\section*{Law of mass action from molecular partition functions}

\subsection*{Conventions and statement}

An ideal gas mixture fills a volume $V$ in contact with a heat bath at temperature $T$. Its species $A_i$ take part in a reaction $\sum_i\nu_iA_i=0$, where $\nu_i$ is positive for products and negative for reactants, and $\Delta\nu=\sum_i\nu_i$. For the process-gas reaction
\begin{equation}
\mathrm{N_2}+3\,\mathrm{H_2}\rightleftharpoons 2\,\mathrm{NH_3}
\label{eq:reaction}
\end{equation}
the coefficients are $-1$, $-3$ and $+2$, so $\Delta\nu=-2$. We write $N_i$ for the number of molecules of species $i$, $k$ for Boltzmann's constant and $h=2\pi\hbar$ for Planck's constant.

A molecule of species $i$ in state $s$ has energy $E_{0,i}+\varepsilon_{is}$. Here $E_{0,i}$ is the energy of the molecule at rest in its ground level, zero-point vibration included, measured from a zero common to all species: the separated atoms at rest. The excitation energy $\varepsilon_{is}\ge 0$ is measured from that ground level. The molecular partition function and the ground-level reaction energy are
\begin{equation}
q_i=\sum_s e^{-\varepsilon_{is}/kT},\qquad \Delta E_0=\sum_i\nu_iE_{0,i}.
\label{eq:q}
\end{equation}
We take translation to be separable from the internal motion and its spectrum to be continuous. For a molecule of mass $m_i$, integration over the momentum $P$ gives
\begin{equation}
\frac{q_i}{V}=\frac{q_i^{\mathrm{int}}}{h^3}\int_0^\infty 4\pi P^2e^{-P^2/2m_ikT}\,dP
=\left(\frac{2\pi m_ikT}{h^2}\right)^{3/2}q_i^{\mathrm{int}}(T),
\label{eq:trans}
\end{equation}
where $q_i^{\mathrm{int}}$ is the sum over internal states. Thus $q_i/V$ is a function of $T$ alone. The gas is taken to be dilute, meaning $N_i/q_i\ll 1$ for each species.

The result to be derived is that the equilibrium number densities obey
\begin{equation}
K_c\equiv\prod_i\left(\frac{N_i}{V}\right)^{\nu_i}
=\prod_i\left(\frac{q_i}{V}\right)^{\nu_i}e^{-\Delta E_0/kT}.
\label{eq:Kc}
\end{equation}
With this convention $K_c$ has the dimension of volume to the power $-\Delta\nu$. Division by $N_A^{\Delta\nu}$, with $N_A$ the Avogadro constant, converts it to molar concentrations.

\subsection*{Derivation 1: minimum of the free energy}

\paragraph{Partition function at fixed composition.}
The molecules do not interact, so the sum over their states factorises. In the dilute gas we count configurations as if no two molecules shared a state. The $N_i!$ permutations of identical molecules then describe one state of the gas, and
\begin{equation}
Z=\prod_i\frac{\left(q_i\,e^{-E_{0,i}/kT}\right)^{N_i}}{N_i!}.
\label{eq:Z}
\end{equation}
For large $N_i$ we use Stirling's formula in the form $\ln N!\simeq N\ln N-N$. The Helmholtz free energy $F=-kT\ln Z$ becomes
\begin{equation}
F=\sum_iN_i\left[E_{0,i}+kT\left(\ln\frac{N_i}{q_i}-1\right)\right].
\label{eq:F}
\end{equation}
Differentiation at fixed $T$, $V$ and numbers of the other species gives the chemical potentials
\begin{equation}
\mu_i=\frac{\partial F}{\partial N_i}=E_{0,i}+kT\ln\frac{N_i}{q_i}.
\label{eq:mu}
\end{equation}

\paragraph{Variation of the composition.}
In a closed vessel the numbers change together, $N_i=N_i^{(0)}+\nu_i\xi$, where $\xi$ is the extent of reaction. We suppose that the initial numbers $N_i^{(0)}$ allow an interval of $\xi$ in which all $N_i$ are positive. In the canonical ensemble the probability of a given $\xi$ is proportional to $Z=e^{-F/kT}$. We identify equilibrium with the most probable composition, which is the minimum of $F$. The first two derivatives are
\begin{equation}
\frac{dF}{d\xi}=\sum_i\nu_i\mu_i,\qquad
\frac{d^2F}{d\xi^2}=kT\sum_i\frac{\nu_i^2}{N_i}>0.
\label{eq:slope}
\end{equation}
At the lower end of the interval a product runs out, and its term $\nu_i\ln N_i$ sends the slope to $-\infty$. At the upper end a reactant runs out, and the slope tends to $+\infty$. The slope increases monotonically in between, so $F$ has a single minimum, inside the interval, at which
\begin{equation}
\sum_i\nu_i\mu_i=0.
\label{eq:cond}
\end{equation}

\paragraph{Result.}
Inserting \eqref{eq:mu} into \eqref{eq:cond} gives
\begin{equation}
\Delta E_0+kT\sum_i\nu_i\ln\frac{N_i}{q_i}=0,
\qquad\text{so}\qquad
\prod_iN_i^{\nu_i}=\prod_iq_i^{\nu_i}\,e^{-\Delta E_0/kT}.
\end{equation}
Division by $V^{\Delta\nu}$ yields \eqref{eq:Kc}. Since $q_i\propto V$, the same free energy gives the pressure $p=-\partial F/\partial V=kT\sum_iN_i/V$.

\subsection*{Derivation 2: stationary state of the rate equations}

\paragraph{States and channels.}
This route follows the mean occupations $f_a$ of the single-molecule states $a=(i,s)$, whose energies are $E_a=E_{0,i}+\varepsilon_{is}$. A channel $r$ is a process that takes one molecule out of each of a set of states and puts one molecule into each state of another set. Let $d_{ra}$ be $-1$ for the first set, $+1$ for the second and $0$ otherwise. The gas gains the energy $\Delta_r=\sum_ad_{ra}E_a$, which the bath supplies. Relaxation channels move one molecule between two states of the same species, and reactive channels change the species.

We take the occupations to be uncorrelated and small, and set the Bose and Pauli factors $1\pm f_a$ of the final states to one. The forward and reverse fluxes and the rate equations are then
\begin{equation}
J_r^+=w_r^+\prod_{a:\,d_{ra}=-1}f_a,\qquad
J_r^-=w_r^-\prod_{a:\,d_{ra}=+1}f_a,
\label{eq:flux}
\end{equation}
\begin{equation}
\frac{df_a}{dt}=\sum_rd_{ra}\left(J_r^+-J_r^-\right).
\label{eq:rate}
\end{equation}
Sums over states and channels are assumed to converge absolutely.

\paragraph{Ratio of the rate coefficients.}
Let the bath occupy its states $b$, of energy $U_b$, with probabilities $\rho_b\propto e^{-U_b/kT}$. For weak coupling, with matrix element $M_{b'b}$ for the channel in question, Fermi's golden rule gives
\begin{equation}
w_r^+=\frac{2\pi}{\hbar}\sum_{b,b'}\rho_b\,|M_{b'b}|^2\,\delta(U_{b'}-U_b+\Delta_r).
\end{equation}
The coupling is Hermitian, so $w_r^-$ is the same sum with $\rho_{b'}$ in place of $\rho_b$. The delta function enforces $U_{b'}=U_b-\Delta_r$, hence $\rho_{b'}=\rho_be^{\Delta_r/kT}$ in each term, and
\begin{equation}
\frac{w_r^+}{w_r^-}=e^{-\Delta_r/kT}.
\label{eq:ratio}
\end{equation}

\paragraph{Each channel balances.}
For positive occupations define $y_a=\ln f_a+E_a/kT$. Equations \eqref{eq:flux} and \eqref{eq:ratio} combine to
\begin{equation}
\ln\frac{J_r^+}{J_r^-}=-\sum_ad_{ra}y_a.
\label{eq:affinity}
\end{equation}
Multiplying \eqref{eq:rate} by $y_a$ and summing over $a$ therefore gives
\begin{equation}
\sum_ay_a\frac{df_a}{dt}=-\sum_r\left(J_r^+-J_r^-\right)\ln\frac{J_r^+}{J_r^-}\le 0.
\label{eq:H}
\end{equation}
The inequality holds because the difference of two positive numbers and the logarithm of their ratio have the same sign. In a stationary state the left side vanishes, so each term on the right must vanish. Thus $J_r^+=J_r^-$, and by \eqref{eq:affinity}
\begin{equation}
\sum_ad_{ra}y_a=0
\label{eq:balance}
\end{equation}
for each channel with nonzero rate coefficients.

\paragraph{Relaxation channels.}
For a relaxation channel between states $a$ and $a'$, equation \eqref{eq:balance} reads $y_a=y_{a'}$. We assume that such channels connect all states of a species. Then $y_a$ has one value per species, which we call $\ln\lambda_i$. Summing the occupations over $s$ brings in the partition function \eqref{eq:q}:
\begin{equation}
f_{is}=\lambda_i\,e^{-(E_{0,i}+\varepsilon_{is})/kT},\qquad
N_i=\sum_sf_{is}=\lambda_i\,q_i\,e^{-E_{0,i}/kT}.
\label{eq:occ}
\end{equation}
It follows that $f_{is}=(N_i/q_i)e^{-\varepsilon_{is}/kT}\le N_i/q_i$, so the dilute condition secures the small occupations assumed in \eqref{eq:flux}.

\paragraph{Reactive channels.}
Let the reaction proceed through steps $j$ with coefficients $\nu_i^{(j)}$, any intermediates being counted as further dilute species. For a channel of step $j$, equation \eqref{eq:balance} becomes $\sum_i\nu_i^{(j)}\ln\lambda_i=0$. The overall reaction is a linear combination of the steps, $\nu_i=\sum_jc_j\nu_i^{(j)}$, in which the intermediates cancel. The same combination of the balance conditions gives $\prod_i\lambda_i^{\nu_i}=1$. With $\lambda_i$ from \eqref{eq:occ},
\begin{equation}
\prod_i\left(\frac{N_i}{q_i}\right)^{\nu_i}e^{\Delta E_0/kT}=1,
\end{equation}
which is \eqref{eq:Kc} once $N_i$ and $q_i$ are each divided by $V$. The pressure follows from the shift of the occupied levels with volume:
\begin{equation}
p=-\sum_af_a\frac{\partial E_a}{\partial V}
=kT\sum_iN_i\frac{\partial\ln q_i}{\partial V}=\frac{kT}{V}\sum_iN_i.
\end{equation}

\subsection*{The constants $K_p$ and $K_x$}

Both routes give $p$ as a sum of partial pressures $p_i=N_ikT/V=x_ip$, where $x_i$ is the mole fraction. With a standard pressure $p^\circ$, substitution in \eqref{eq:Kc} gives two dimensionless constants:
\begin{equation}
K_p\equiv\prod_i\left(\frac{p_i}{p^\circ}\right)^{\nu_i}=K_c\left(\frac{kT}{p^\circ}\right)^{\Delta\nu},
\label{eq:Kp}
\end{equation}
\begin{equation}
K_x\equiv\prod_ix_i^{\nu_i}=K_p\left(\frac{p}{p^\circ}\right)^{-\Delta\nu}.
\label{eq:Kx}
\end{equation}
By \eqref{eq:trans}, $K_c$ and $K_p$ are independent of pressure and composition, while $K_x$ varies with the total equilibrium pressure unless $\Delta\nu=0$. The mean excitation energy of a molecule is $u_i=kT^2(\partial\ln q_i/\partial T)_V$. Differentiating \eqref{eq:Kp} then gives van 't Hoff's equation, with $\Delta H$ the enthalpy change per unit of $\xi$:
\begin{equation}
\frac{d\ln K_p}{dT}=\frac{\Delta H}{kT^2},\qquad
\Delta H=\Delta E_0+\sum_i\nu_i(u_i+kT).
\label{eq:vH}
\end{equation}

\subsection*{What each route assumes}

\paragraph{Shared premises.}
Both routes assign each molecule its own energy levels, with no interaction energy between molecules. Both use a common energy zero, a single temperature, a continuous translational spectrum and $N_i/q_i\ll 1$.

\paragraph{Free-energy route.}
The whole gas is assumed to be canonically distributed over the states and compositions that the reaction allows. Indistinguishability enters through the factors $N_i!$ in \eqref{eq:Z}. Large numbers are assumed in using Stirling's formula and in treating $\xi$ as continuous, and the $N_i$ in the result are the most probable numbers. No rate or mechanism enters. The route proves that the equilibrium composition exists and is unique for given $T$, $V$ and initial numbers.

\paragraph{Rate-equation route.}
The canonical distribution is assumed for the bath, and the Boltzmann form \eqref{eq:occ} for the gas is derived. The further premises are weak Hermitian coupling, uncorrelated occupations, channels that connect the states of each species and carry the reaction, and a stationary state with positive occupations. Indistinguishability enters through the description by occupations, and the $N_i$ are mean numbers. The magnitudes of the rate coefficients drop out. A catalyst that adds channels obeying \eqref{eq:ratio} therefore leaves $K_c$ unchanged.

\paragraph{Connection.}
Comparison of \eqref{eq:mu} with \eqref{eq:occ} gives $\mu_i=kT\ln\lambda_i$. The left side of \eqref{eq:H} is the time derivative of $\sum_af_a(y_a-1)$. For occupations of the form \eqref{eq:occ}, this sum equals $F/kT$ of \eqref{eq:F}. The quantity that cannot increase under the rate equations thus reduces to the function minimised in the first derivation.

\subsection*{A model of the ammonia equilibrium}

We represent the species of \eqref{eq:reaction} by classical rigid rotors with harmonic vibrations and a single nondegenerate electronic level. The model N$_2$ and H$_2$ are linear, and the model NH$_3$ is a symmetric top. With symmetry number $\sigma$, and rotational constants and vibrational quanta expressed as temperatures $\theta$,
\begin{equation}
q^{\mathrm{int}}=q^{\mathrm{rot}}\prod_l\frac{1}{1-e^{-\theta_l/T}},\qquad
q^{\mathrm{rot}}_{\mathrm{linear}}=\frac{T}{\sigma\theta_r},\qquad
q^{\mathrm{rot}}_{\mathrm{top}}=\frac{\sqrt{\pi}}{\sigma}\sqrt{\frac{T^3}{\theta_A^2\theta_C}}.
\end{equation}
The vibrational factors carry no zero-point term, because that energy is contained in $E_{0,i}$. Nuclear spin would contribute one constant factor per nucleus; we omit it, since the reaction conserves nuclei and these factors cancel in \eqref{eq:Kc}.

The masses below are given inputs. The shapes, symmetry numbers, characteristic temperatures and $\Delta E_0=-0.8$~eV are assumed parameters, so the results belong to the model.

\begin{center}
\begin{tabular}{lcccc}
Species & $m$ (amu) & $\sigma$ & Rotation (K) & Vibration (K)\\
\hline
N$_2$ & $28$ & $2$ & $\theta_r=3$ & $3400$\\
H$_2$ & $2$ & $2$ & $\theta_r=90$ & $6000$\\
NH$_3$ & $17$ & $3$ & $\theta_A=14$, $\theta_C=9$ & $1400$, $2300$ (twice), $4800$ (three times)\\
\end{tabular}
\end{center}

For a feed of one part N$_2$ to three parts H$_2$, let $x$ be the equilibrium mole fraction of NH$_3$. The other two fractions are $(1-x)/4$ and $3(1-x)/4$, and \eqref{eq:Kx} becomes
\begin{equation}
K_x=\frac{4^4x^2}{3^3(1-x)^4}=K_p\left(\frac{p}{p^\circ}\right)^2.
\end{equation}
Taking the square root gives $x/(1-x)^2=g$, whose root between $0$ and $1$ is
\begin{equation}
x=\frac{2g}{1+2g+\sqrt{1+4g}},\qquad g=\frac{3\sqrt3}{16}\sqrt{K_p}\,\frac{p}{p^\circ}.
\end{equation}
The next table uses $p^\circ=100$~kPa and the two total pressures $p^\circ$ and $p'=1000$~kPa.

\begin{center}
\begin{tabular}{cccccc}
$T$ (K) & $K_c$ (nm$^6$) & $K_p$ & $K_x$ at $p'$ & $x$ at $p^\circ$ & $x$ at $p'$\\
\hline
$500$ & $628$ & $0.132$ & $13.2$ & $0.0963$ & $0.410$\\
$600$ & $15.5$ & $0.00226$ & $0.226$ & $0.0150$ & $0.120$\\
$700$ & $1.07$ & $1.15 \times 10^{-4}$ & $0.0115$ & $0.00345$ & $0.0325$\\
$800$ & $0.142$ & $1.16 \times 10^{-5}$ & $0.00116$ & $0.00111$ & $0.0108$\\
\end{tabular}
\end{center}

The dilute condition can be checked from $N_i/q_i\le p/[kT(q_i/V)]$. Over the table this bound is largest for H$_2$ at $500$~K and $p'$, where it equals $8.8 \times 10^{-6}$.

Translation and rotation contribute $7kT/2$ to $u_i+kT$ for a linear molecule and $4kT$ for the top, so \eqref{eq:vH} gives
\begin{equation}
\Delta H=\Delta E_0-6kT+\sum_i\nu_i\sum_l\frac{k\theta_{il}}{e^{\theta_{il}/T}-1}.
\end{equation}
This is $-1.04$~eV at $500$~K and $-1.11$~eV at $800$~K. Each of the twelve product vibrations contributes less than $kT$, and the reactant vibrations contribute negatively. Hence $\Delta H<\Delta E_0+6kT$, which is negative throughout this range, and $K_p$ falls as $T$ rises. Since $x$ increases with $g$, the ammonia fraction of the model falls on heating at fixed pressure and rises on compression at fixed temperature.

The equilibrium mixture passes from nearly pure ammonia to almost none on heating, as the plot of $x$ against $T$ shows for the feed of one part N$_2$ to three parts H$_2$ at the fixed total pressures $p^\circ=100$~kPa and $p'=1000$~kPa. At low temperature $g\gg 1$ and both curves approach $x=1$. At high temperature $x\simeq g\propto\sqrt{K_p}\,p$, so the curves run nearly parallel on the logarithmic scale, separated by a factor close to $p'/p^\circ=10$.

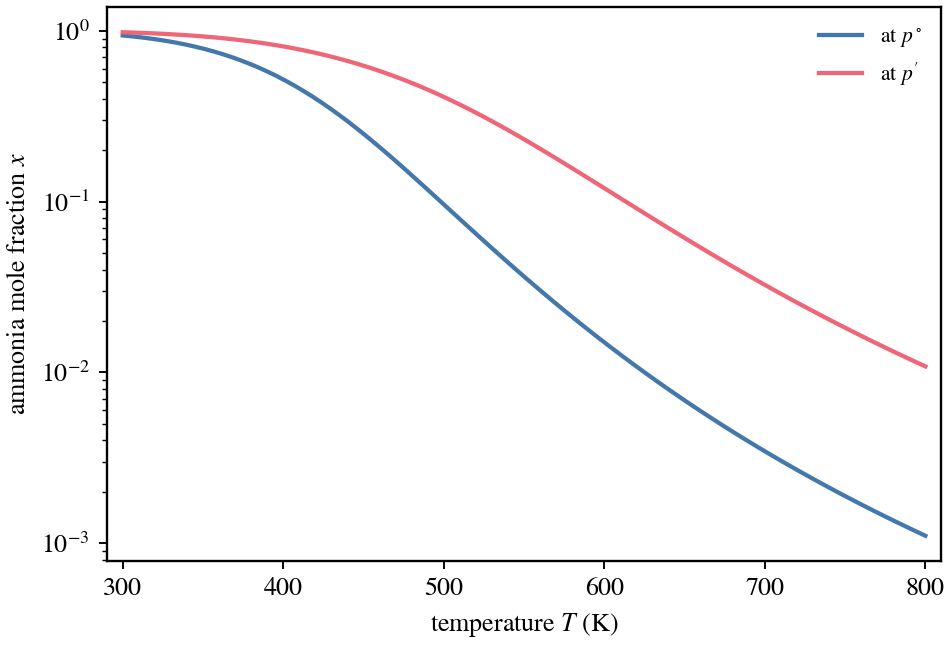

